Isotropic magnetostriction of an untextured cubic polycrystal

1. Result and conventions

For randomly oriented cubic grains, magnetised to saturation in one common direction and carrying a uniform stress,

  λ_s = (2/5) λ₁₀₀ + (3/5) λ₁₁₁.

Conventions:
– m is the unit vector of the magnetisation, u the unit vector along which length is measured, and c = m·u. Both are fixed in the laboratory.
– α_i and β_i (i = 1, 2, 3) are the components of m and u along the cube axes of a grain. They satisfy Σ α_i² = Σ β_i² = 1 and Σ α_i β_i = c.
– ε_ij is the tensor strain, so ε₁₂ is half the engineering shear. Elongation is positive. The fractional length change along u is Σ_ij ε_ij β_i β_j.
– λ₁₀₀ is the free elongation of a single crystal along [100] when m lies along [100]. λ₁₁₁ is the same quantity for [111].
– λ_s is the elongation of the polycrystal along m.
– ⟨…⟩ is the volume average over the grains.

2. Premises

P1. Each grain is linearly elastic with cubic constants C₁₁, C₁₂, C₄₄ that do not depend on m. The magnetoelastic energy is linear in strain and quadratic in the α_i. The magnitude of the magnetisation is constant.
P2. At saturation m has the same laboratory direction in every grain.
P3. The stress tensor, written in laboratory axes, is the same throughout the sample and is held fixed while the magnetisation changes.
P4. The macroscopic strain is the volume average of the local strain.
P5. There is no texture: weighted by volume, the grain orientations are distributed uniformly over all rotations.

3. Free strain of one grain

Cubic symmetry allows couplings of the types α_i² ε_ii and α_i α_j ε_ij, together with a term in ε₁₁ + ε₂₂ + ε₃₃ that does not depend on m. That last term produces a fixed isotropic strain. Absorb it in the zero of strain. The energy density at stress σ_ij, with the work of the stress subtracted, is then

  g = ½ C₁₁ (ε₁₁² + ε₂₂² + ε₃₃²) + C₁₂ (ε₁₁ε₂₂ + ε₂₂ε₃₃ + ε₃₃ε₁₁)
    + 2 C₄₄ (ε₁₂² + ε₂₃² + ε₃₁²)
    + B₁ Σ_i (α_i² − 1/3) ε_ii
    + 2 B₂ (α₁α₂ε₁₂ + α₂α₃ε₂₃ + α₃α₁ε₃₁)
    − Σ_ij σ_ij ε_ij.   (1)

Elastic stability requires C₁₁ > C₁₂, C₁₁ + 2C₁₂ > 0 and C₄₄ > 0. Under these conditions g is a convex quadratic function of strain, and its stationary point is its minimum.

Diagonal strains. Setting ∂g/∂ε₁₁ = 0 gives

  (C₁₁ − C₁₂) ε₁₁ + C₁₂ (ε₁₁ + ε₂₂ + ε₃₃) = σ₁₁ − B₁ (α₁² − 1/3).

Add the three equations of this kind. The magnetic terms cancel because Σ α_i² = 1, which leaves

  (C₁₁ + 2C₁₂)(ε₁₁ + ε₂₂ + ε₃₃) = σ₁₁ + σ₂₂ + σ₃₃.

Insert this sum into the first equation:

  ε₁₁ = [σ₁₁ − C₁₂ (σ₁₁ + σ₂₂ + σ₃₃)/(C₁₁ + 2C₁₂)]/(C₁₁ − C₁₂)
     − B₁ (α₁² − 1/3)/(C₁₁ − C₁₂).   (2)

Shear strains. The stress work contains σ₁₂ε₁₂ twice, since the tensors are symmetric. Setting ∂g/∂ε₁₂ = 0 gives 4C₄₄ε₁₂ + 2B₂α₁α₂ = 2σ₁₂, hence

  ε₁₂ = σ₁₂/(2C₄₄) − B₂ α₁α₂/(2C₄₄).   (3)

The other components follow by permuting the indices. In each of them the strain is an elastic response to stress plus a free magnetostrictive strain ε^m that does not depend on stress.

Now express B₁ and B₂ through the single-crystal constants.
– m and u along [100]: the elongation is ε^m₁₁ with α₁² = 1, so λ₁₀₀ = −2B₁/[3(C₁₁ − C₁₂)].
– m and u along [111]: every α_i² = 1/3, so the diagonal strains vanish. Six off-diagonal terms remain, each equal to −(B₂/2C₄₄)(1/3)(1/3), so λ₁₁₁ = −B₂/(3C₄₄).

The free strain is therefore

  ε^m_ii = (3/2) λ₁₀₀ (α_i² − 1/3),
  ε^m_ij = (3/2) λ₁₁₁ α_i α_j for i ≠ j.   (4)

Projecting on u gives the free elongation of one grain:

  e(m, u) = (3/2) λ₁₀₀ (Σ_i α_i²β_i² − 1/3)
       + 3 λ₁₁₁ (α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁).   (5)

In the second line the factor 3/2 is doubled, because each pair i ≠ j occurs twice in the double sum.

4. From grains to polycrystal

By (2) and (3), each local strain is compliance times stress plus ε^m. By P4 the macroscopic strain is the average of this sum. The stress is the same everywhere and stays fixed (P3), and the compliances do not depend on m (P1). The averaged elastic part is therefore the same before and after a change of magnetisation. It drops out of the difference, and the change of macroscopic strain is the change of ⟨ε^m⟩.

Reference state. Let the domains of each grain be populated so that the volume average of α_iα_j within the grain is δ_ij/3. Equal populations along the six ⟨100⟩ directions satisfy this, and so do equal populations along the eight ⟨111⟩ directions. Since (4) is linear in the products α_iα_j, the mean free strain of every grain is then zero. Measured from this state, the elongation at saturation is ⟨e(m, u)⟩.

P3 takes the place of displacement continuity at grain boundaries. By (4), when λ₁₀₀ ≠ λ₁₁₁, grains of different orientation can have different free strains, and nothing in the premises forces these to fit together.

5. Orientation average

Two averages are needed, one for each bracket in (5).

First bracket. Let n be the unit vector of one cube axis, so that its term is (n·m)²(n·u)². By P5, n is uniformly distributed over the unit sphere. Choose laboratory axes with m along z and u in the xz plane, u = (s, 0, c), where s² = 1 − c². Then

  (n·m)²(n·u)² = n_z² (s n_x + c n_z)²
         = s² n_x²n_z² + 2sc n_x n_z³ + c² n_z⁴.

Average term by term:
– On a uniform sphere n_z is uniform between −1 and 1, so ⟨n_z²⟩ = 1/3 and ⟨n_z⁴⟩ = 1/5.
– Symmetry between x and y gives ⟨n_x²n_z²⟩ = ½⟨(1 − n_z²)n_z²⟩ = ½(1/3 − 1/5) = 1/15.
– ⟨n_x n_z³⟩ = 0, because n_x and −n_x are equally likely.

The sum is (1 − c²)/15 + 3c²/15, so

  ⟨(n·m)²(n·u)²⟩ = (1 + 2c²)/15.   (6)

The three cube axes are mutually orthogonal and hence correlated, but the average of a sum is the sum of the averages. Each axis separately is uniform on the sphere. Therefore

  ⟨Σ_i α_i²β_i²⟩ = (1 + 2c²)/5.   (7)

Second bracket. Square Σ α_iβ_i = c:

  c² = Σ_i α_i²β_i² + 2(α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁).

This holds in every grain. Average it and use (7):

  2⟨α₁α₂β₁β₂ + α₂α₃β₂β₃ + α₃α₁β₃β₁⟩ = c² − (1 + 2c²)/5 = (3c² − 1)/5.   (8)

Both brackets have the same dependence on c:

  (1 + 2c²)/5 − 1/3 = (6c² − 2)/15 = (2/5)(c² − 1/3),
  (3c² − 1)/5 = (3/5)(c² − 1/3).

Insert these into the average of (5):

  ⟨e(m, u)⟩ = (3/2) [(2/5)λ₁₀₀ + (3/5)λ₁₁₁] (c² − 1/3).   (9)

Along the magnetisation c² = 1, and the prefactor (3/2)(2/3) equals 1. The elongation there is λ_s by definition, so

  λ_s = (2/5) λ₁₀₀ + (3/5) λ₁₁₁.   (10)

Consequences of (9):
– Perpendicular to m, c = 0 and the elongation is −λ_s/2.
– The sum over three orthogonal directions is λ_s − λ_s/2 − λ_s/2 = 0, so rotating m leaves the volume unchanged to first order in strain.
– Turning m from perpendicular to parallel to u changes the elongation by (3/2)λ_s. The reference state cancels from this difference.

6. Origin of the weights

A second route obtains (10) by counting dimensions.

Let Q be the symmetric traceless tensor with components m_i m_j − δ_ij/3. Such tensors form a space of five dimensions. In the cube axes of a grain this space splits into two parts:
– diagonal traceless tensors, of dimension two, with projector P₂;
– off-diagonal symmetric tensors, of dimension three, with projector P₃.

Equation (4) is the linear map ε^m = ΛQ with

  Λ = (3/2)(λ₁₀₀ P₂ + λ₁₁₁ P₃).   (11)

A rotated grain has a rotated map. The average over all rotations commutes with every rotation. The five-dimensional space is irreducible under rotations, so by Schur's lemma ⟨Λ⟩ is a number k times the identity. Rotating a map leaves its trace unchanged, hence

  5k = (3/2)(2λ₁₀₀ + 3λ₁₁₁).

Equation (9) in tensor form is ⟨ε^m⟩ = (3/2)λ_s Q, so k = (3/2)λ_s, and (10) follows again. The weights are the dimensions of the two parts divided by five.

7. What the uniform-stress premise does

Replace P3 by uniform strain: every grain has the same laboratory strain E, and the volume-averaged stress is zero. The stress in a grain is its stiffness acting on E − ε^m.

Cubic stiffness maps an isotropic strain to an isotropic stress and a traceless strain to a traceless stress. As ε^m is traceless and C₁₁ + 2C₁₂ > 0, zero mean stress makes E traceless. On traceless tensors the stiffness is

  K = (C₁₁ − C₁₂) P₂ + 2C₄₄ P₃.

Zero mean stress then reads ⟨K⟩E = ⟨KΛ⟩Q. Both averages are multiples of the identity by the argument of section 6, with traces

  tr K = 2(C₁₁ − C₁₂) + 6C₄₄,
  tr KΛ = (3/2)[2(C₁₁ − C₁₂)λ₁₀₀ + 6C₄₄λ₁₁₁].

Write E = (3/2)λ_E Q and introduce the elastic anisotropy ratio η = 2C₄₄/(C₁₁ − C₁₂). The result is

  λ_E = (2λ₁₀₀ + 3ηλ₁₁₁)/(2 + 3η).   (12)

Subtracting (10) gives

  λ_E − λ_s = 6(η − 1)(λ₁₁₁ − λ₁₀₀)/[5(2 + 3η)].   (13)

The two premises agree if the grains are elastically isotropic (η = 1) or magnetostrictively isotropic (λ₁₀₀ = λ₁₁₁). Otherwise the weights 2/5 and 3/5 belong to uniform stress.

8. Spread between grains at λ_s = 0

Set u = m in (5) and let S = α₁²α₂² + α₂²α₃² + α₃²α₁². Since Σ α_i⁴ = 1 − 2S,

  e(m, m) = λ₁₀₀ + 3(λ₁₁₁ − λ₁₀₀) S.   (14)

S is zero for m along a cube axis. Its maximum follows from Σ α_i⁴ ≥ S, which is the statement that the sum of the squared differences of the α_i² is not negative. With Σ α_i⁴ = 1 − 2S this gives S ≤ 1/3, reached along ⟨111⟩. The elongation of a grain along m thus lies between λ₁₀₀ and λ₁₁₁.

If λ_s = 0, equation (10) requires λ₁₀₀ = −(3/2)λ₁₁₁. Either both constants vanish, or they have opposite signs. In the second case some grains lengthen along m and others shorten, while the average is zero.

9. Numerical illustration: a model Ni-Fe alloy near zero magnetostriction

Let x be the atomic fraction of Fe. The model takes both single-crystal constants as linear in x near their zeros:

  λ₁₀₀(x) = p₁₀₀ (x − x₁₀₀),  λ₁₁₁(x) = p₁₁₁ (x − x₁₁₁).

All four parameters are assumed:
– slopes p₁₀₀ = 2.5 × 10⁻⁴ and p₁₁₁ = 1.5 × 10⁻⁴, as strain per unit atomic fraction;
– zeros x₁₀₀ = 0.18 and x₁₁₁ = 0.20.

The results below belong to this model alloy.

Composition of zero λ_s. Put the linear laws into (10) and set λ_s = 0:

  2p₁₀₀(x₀ − x₁₀₀) + 3p₁₁₁(x₀ − x₁₁₁) = 0,
  x₀ = (2p₁₀₀x₁₀₀ + 3p₁₁₁x₁₁₁)/(2p₁₀₀ + 3p₁₁₁) = 0.1895.

This lies between the two single-crystal zeros. At x₀ the single-crystal constants are

  λ₁₀₀ = 2.37 × 10⁻⁶,  λ₁₁₁ = −1.58 × 10⁻⁶.

They have opposite signs, as section 8 requires. A grain with [100] along m lengthens and a grain with [111] along m shortens, although the polycrystal has λ_s = 0.

Away from x₀. Equation (10) becomes λ_s = p_s (x − x₀), with p_s = (2p₁₀₀ + 3p₁₁₁)/5 = 1.90 × 10⁻⁴. For a chosen Fe fraction x = 0.21 this gives

  λ_s = 3.90 × 10⁻⁶.

At saturation this sample is longer along m by the fraction 3.90 × 10⁻⁶ and shorter across m by the fraction 1.95 × 10⁻⁶, both measured from the reference state of section 4.

The magnetostriction constants λ₁₀₀, λ₁₁₁ and λ_s of the model alloy are plotted against the Fe fraction x, with the slopes p₁₀₀ = 2.5 × 10⁻⁴ and p₁₁₁ = 1.5 × 10⁻⁴ and the zeros x₁₀₀ = 0.18 and x₁₁₁ = 0.20 held fixed. The line for λ_s runs between the other two and crosses zero at x₀ = 0.1895, where λ₁₀₀ is positive and λ₁₁₁ negative.

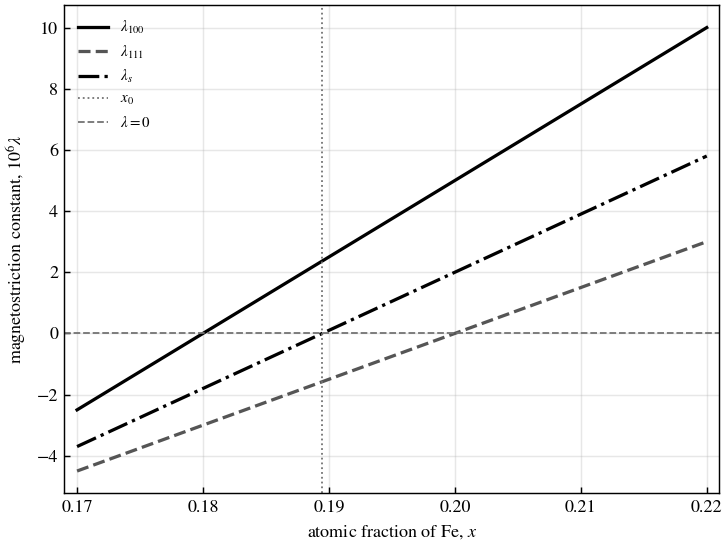

